# Undercut and foot position in an isotropic etch: predicting the response

A tungsten film on a TiN stop layer is etched through a mask by fluorine atoms from a remote plasma, and the etch continues after the open area has cleared. How far does the tungsten edge move, and in which direction, when the overetch, the F-atom density, the film thickness, the temperature or the etch rate of the stop layer is changed? At each prompt, commit to a sign and a rough size before you read on.

## The model

Take a cross-section perpendicular to a long, straight mask edge. The origin is the point where the mask edge meets the top of the film. The coordinate $x$ runs horizontally and is positive under the mask, and $y$ is the depth below the top of the film. The film fills $0\le y\le h$ and the stop layer lies beneath it. At time $t=0$ the half-plane $x\le 0$, $y=0$ is exposed.

The premises are these:

1. The F-atom density $n$ is constant in time and has the same value at every exposed point, including those under the mask. No ions arrive, and the products leave without redepositing.
2. The film surface recedes along its normal at a speed $v$ that is independent of position and orientation.
3. The speed follows the assumed law $v=Kn\exp(-E_a/k_BT)$, with a constant $K$, an activation energy $E_a$, Boltzmann's constant $k_B$ and a uniform film temperature $T$.
4. The mask neither etches nor moves, and the interfaces offer no faster path than the film itself.
5. The stop layer does not etch. This premise is relaxed in Change 5.

The open area clears at $t_c=h/v$. The overetch fraction $d$ and the etch distance $r$ are defined by

$$d=\frac{t-t_c}{t_c},\qquad r=vt=h(1+d). \tag{1}$$

The reference case has $h$ = 200 nm, $T$ = 300 K and $d$ = 0.1, with an assumed speed of 2 nm/s and an assumed activation energy of 0.2 eV. It clears after 100 s and is stopped at 110 s. Every numerical result below belongs to this model, and none is a measured property of tungsten or TiN.

## The shape of the front

> **Predict.** In the open area the front is flat. What shape does it take under the mask?

By Huygens' construction, a front of constant normal speed reaches a point after a time equal to the shortest distance from the initial surface divided by $v$. The distance from an exposed point $(s,0)$, with $s\le0$, to a film point $(x,y)$ is $\sqrt{(x-s)^2+y^2}$, and the straight segment between them lies within the film.

For $x\le0$ this distance is least at $s=x$. For $x>0$ it is least at $s=0$, the mask edge. The arrival time is therefore

$$\tau(x,y)=\begin{cases} y/v, & x\le 0,\\ \sqrt{x^2+y^2}/v, & x>0.\end{cases} \tag{2}$$

Both branches satisfy $|\nabla\tau|=1/v$, as premise 2 requires. Setting $\tau=t$ shows that the wall under the mask is an arc of the circle $x^2+y^2=r^2$, centred on the mask edge.

> **Predict.** At the instant of clearing, where are the top and the bottom of the wall? Which of them moves faster afterwards?

The top of the wall lies at $y=0$, and its position $x_m$ is the undercut at the mask. The bottom lies at $y=h$, and its position $x_f$ is the foot. For $d\ge0$, the circle and Eq. (1) give

$$x_m=r=h(1+d),\qquad x_f=\sqrt{r^2-h^2}=h\sqrt{d(2+d)}. \tag{3}$$

At clearing, the top has already receded by one film thickness, while the foot is directly below the mask edge. The foot position can be written as

$$x_f=h\sqrt{2d}\,\sqrt{1+d/2},$$

so it recedes as $h\sqrt{2d}$ for small $d$. At the reference overetch the last factor is 1.025.

Let $\theta$ be the acute angle between the wall and the stop layer at the foot. The wall is perpendicular to the radius, so $\sin\theta=x_f/r$. Differentiating Eq. (3) with respect to time gives

$$\dot x_m=v,\qquad \dot x_f=\frac{vr}{x_f}=\frac{v}{\sin\theta}.$$

The foot moves faster than the top. Just after clearing, the wall meets the stop layer at a grazing angle, and a small advance along the normal shifts the intersection a long way sideways.

The reference case has $x_m$ = 220 nm, $x_f$ = 91.7 nm and $\theta$ = 24.6°.

## One rule for small changes

> **Predict.** If the etch distance grows by 1%, does the foot position grow by less than 1%, by 1%, or by more?

Differentiate $x_f^2=r^2-h^2$ to obtain $x_f\,\delta x_f=r\,\delta r-h\,\delta h$, and divide by $x_f^2$. To first order, and for $d>0$,

$$\frac{\delta x_m}{x_m}=\frac{\delta r}{r},\qquad \frac{\delta x_f}{x_f}=G\,\frac{\delta r}{r}-(G-1)\,\frac{\delta h}{h}, \tag{4}$$

where the gain is

$$G=\frac{r^2}{r^2-h^2}=1+\frac{1}{d(2+d)}. \tag{5}$$

The answer is more than 1%, because $G>1$. The gain diverges as $1/(2d)$ for small $d$ and tends to 1 for large $d$. In the reference case $G$ = 5.76.

The second derivatives tell us on which side a first-order estimate errs:

$$\frac{\partial^2x_f}{\partial r^2}=-\frac{h^2}{x_f^3},\qquad \frac{\partial^2x_f}{\partial h^2}=-\frac{r^2}{x_f^3}. \tag{6}$$

Both are negative, so the curve of $x_f$ against $r$ or against $h$ lies below its tangent. For a finite step in either variable that still clears the film, Eq. (4) overstates a rise of $x_f$ and understates a fall.

The edge positions $x_m$ and $x_f$ of Eq. (3) are plotted against the overetch fraction $d$ for $h$ = 200 nm, together with the tangent that Eq. (4) gives at $d$ = 0.1. The top of the wall recedes linearly, while the foot starts from zero with infinite slope and gains on it. The foot curve lies below its tangent on both sides of the reference case and falls away from it sharply as $d$ approaches zero.

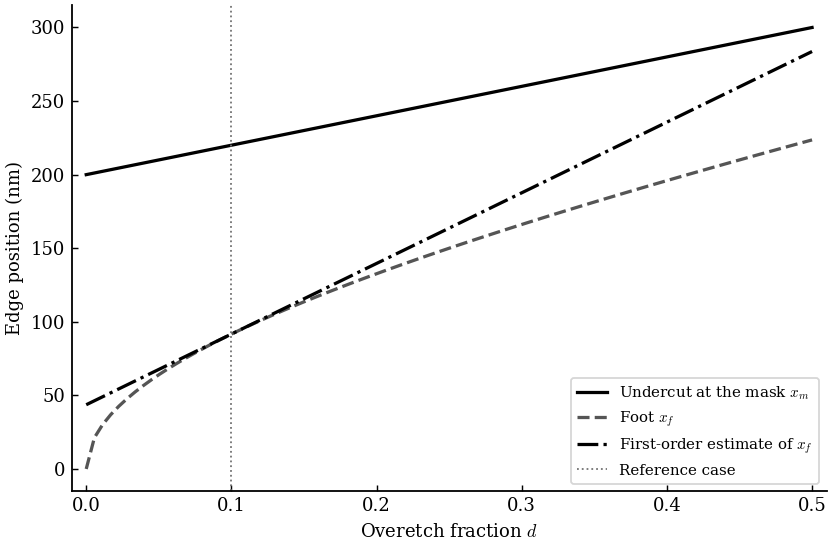

## Change 1: double the overetch

> **Predict.** The time spent after clearing is doubled. Does either undercut double? Does the wall become steeper?

**Reasoning.** The top responds to the total time, which grows by the fraction $d/(1+d)$, or 9.09%. The foot starts to move at clearing and follows a square root for small $d$. It should therefore grow by a factor near $\sqrt2$, which is a rise of 41.4%. The foot gains on the top, so the wall should steepen.

**Calculation.** Equation (3) gives

$$\frac{x_f(2d)}{x_f(d)}=2\sqrt{\frac{1+d}{2+d}}.$$

This ratio lies between $\sqrt2$ and 2 for $d>0$, and here it is 1.45. The undercut at the mask becomes 240 nm and the foot moves to 133 nm. Neither has doubled.

The horizontal extent of the wall is

$$x_m-x_f=\frac{h^2}{x_m+x_f},$$

which decreases as the etch proceeds. It falls from 128 nm to 107 nm, and the foot angle rises to 33.6°.

## Change 2: alter the F-atom density at fixed time

> **Predict.** The density is raised by 5%, and in a second run it is lowered by the same amount. Are the two shifts of the foot equal in size?

**Reasoning.** By premise 3, $r$ is proportional to $n$ at fixed time. The undercut at the mask therefore changes by ±5%. Equation (4) multiplies this by $G$ at the foot, giving ±28.8%. By Eq. (6), the fall should be larger than this estimate and the rise smaller.

**Calculation.** A fractional change $\varepsilon$ in density leads to a new overetch fraction $d'$, with

$$1+d'=(1+d)(1+\varepsilon).$$

The higher density gives $d'$ = 0.155 and $x_f$ = 116 nm, a rise of 26.1%. The lower density gives $d'$ = 0.045 and $x_f$ = 60.7 nm, a fall of 33.8%. The shifts are unequal in the predicted sense.

> **Predict.** How far can the density fall before the film fails to clear?

Setting $d'=0$ gives $\varepsilon=-d/(1+d)$, a fall of 9.09%. With a larger fall, tungsten remains across the open area and the wall has no foot on the stop layer.

## Change 3: make the film thicker

> **Predict.** The film is 5% thicker, with the same speed and the same etch time. Equation (3) has a factor $h$ in front of both undercuts. Do both grow?

**Reasoning.** Neither grows, because $d$ changes along with $h$. The circle has radius $vt$, which is unchanged, so the top of the wall stays where it was. The stop layer now cuts the same circle at a greater depth, where the arc is closer to $x=0$. Equation (4) predicts that $x_f$ falls by $G-1$ times the fractional change in thickness, or 23.8%. By Eq. (6), the full fall should be larger.

**Calculation.** With $h'=h(1+\varepsilon)$,

$$1+d'=\frac{1+d}{1+\varepsilon},$$

so $d'$ = 0.0476. The undercut at the mask remains 220 nm. The foot lies at 65.6 nm, a fall of 28.5%. Clearing fails when $\varepsilon$ exceeds $d$.

> **Predict.** Repeat the change, but now detect the instant of clearing and stop at $1+d$ times that instant, with $d$ at its reference value. What happens to the sign?

With $d$ fixed, $r$ is proportional to $h$. The two terms of Eq. (4) combine to $G\varepsilon-(G-1)\varepsilon=\varepsilon$, and Eq. (3) confirms that the whole profile scales with the thickness. Both undercuts grow by 5%, to 231 nm at the mask and 96.2 nm at the foot.

The same change of thickness thus lowers $x_f$ in a timed etch and raises it in an etch governed by the end point. Under end-point control a change of $v$ alters the duration and leaves the profile unchanged, since $h$ and $d$ determine both lengths in Eq. (3).

## Change 4: warm the film

> **Predict.** The temperature rises by 2 K at fixed F-atom density and fixed time. This is 0.67% of the absolute temperature. Is the relative shift of the foot of the same order?

**Reasoning.** Two amplifications act in series. Premise 3 gives

$$\frac{\delta v}{v}=\frac{E_a}{k_BT}\,\frac{\delta T}{T},$$

with $E_a/k_BT$ = 7.74, so the speed should rise by 5.16%. The geometry then multiplies this by $G$. The foot position should rise by 29.7%, more than forty times the relative change in temperature.

**Calculation.** At the new temperature $T'$,

$$1+d'=(1+d)\exp\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T'}\right)\right].$$

The speed rises by 5.26% and $d'$ = 0.158. The undercut at the mask becomes 232 nm. The foot moves to 117 nm, a rise of 27.3%.

Cooling has the opposite sign. Setting $d'=0$ gives the temperature $T_c$ at which the film just clears in the allotted time:

$$\frac1{T_c}=\frac1T+\frac{k_B}{E_a}\ln(1+d).$$

In the model, a drop of 3.65 K uses up the whole overetch.

## Change 5: let the stop layer etch

> **Predict.** The TiN now etches isotropically at speed $v/S$, with an assumed selectivity $S$ = 20, and is thick enough not to be penetrated. Does the tungsten foot recede farther?

**Reasoning.** The arrival time is now the least travel time over all paths, with each part of a path traversed at the local etch speed. A path to a tungsten point that passes through the stop layer is at least as long as the shortest straight segment. For $S>1$, part of it is also traversed more slowly. It cannot arrive earlier, so the predicted shift is zero.

**Calculation.** Equation (2) still holds throughout the film, and the tungsten wall still meets the plane $y=h$ at 91.7 nm. In the open area the stop layer is exposed for a time $t-t_c=d\,t_c$ and loses a depth

$$\frac{v}{S}\,d\,t_c=\frac{hd}{S},$$

which is 1.0 nm. Doubling the overetch doubles this loss, whereas it multiplies $x_f$ by 1.45.

## The responses side by side

The last two columns give the relative change of $x_f$ from the reference case, first from Eq. (4) and then from Eq. (3).

| Change | $x_m$ (nm) | $x_f$ (nm) | First order (%) | Full (%) |
|---|---|---|---|---|
| Reference | 220 | 91.7 | 0 | 0 |
| Overetch doubled | 240 | 133 | +52.4 | +44.7 |
| Density up 5%, fixed time | 231 | 116 | +28.8 | +26.1 |
| Density down by the same amount, fixed time | 209 | 60.7 | −28.8 | −33.8 |
| Thicker film, fixed time | 220 | 65.6 | −23.8 | −28.5 |
| Thicker film, fixed $d$ | 231 | 96.2 | +5 | +5 |
| Warmer by 2 K, fixed time | 232 | 117 | +29.7 | +27.3 |
| Stop layer etches | 220 | 91.7 | 0 | 0 |

## A last prediction: a spread of thickness

Let the thickness range from $h(1-\sigma)$ to $h(1+\sigma)$ across a wafer, with $\sigma$ = 0.02, and let it be uniform around each mask edge. All sites share the same speed and the same time.

> **Predict.** The etch is stopped as soon as the thickest site clears. Is the spread of foot positions proportional to $\sigma$? Would a longer etch widen it or narrow it?

At that moment $r=h(1+\sigma)$ at every site. The thickest site has $x_f=0$, and the thinnest has

$$x_f=h\sqrt{(1+\sigma)^2-(1-\sigma)^2}=2h\sqrt\sigma.$$

The spread goes as the square root of $\sigma$. A total thickness range of 8.0 nm produces a range of 56.6 nm in foot position.

For a longer etch, the squares of the two extreme foot positions still differ by $4\sigma h^2$, because $r^2$ cancels in the difference. Hence

$$x_{f,\mathrm{thin}}-x_{f,\mathrm{thick}}=\frac{4\sigma h^2}{x_{f,\mathrm{thin}}+x_{f,\mathrm{thick}}}.$$

The denominator grows with time, so the spread narrows. Continuing to the reference time of 110 s reduces it to 17.6 nm, while the undercut at the mask grows from 204 nm to 220 nm at every site.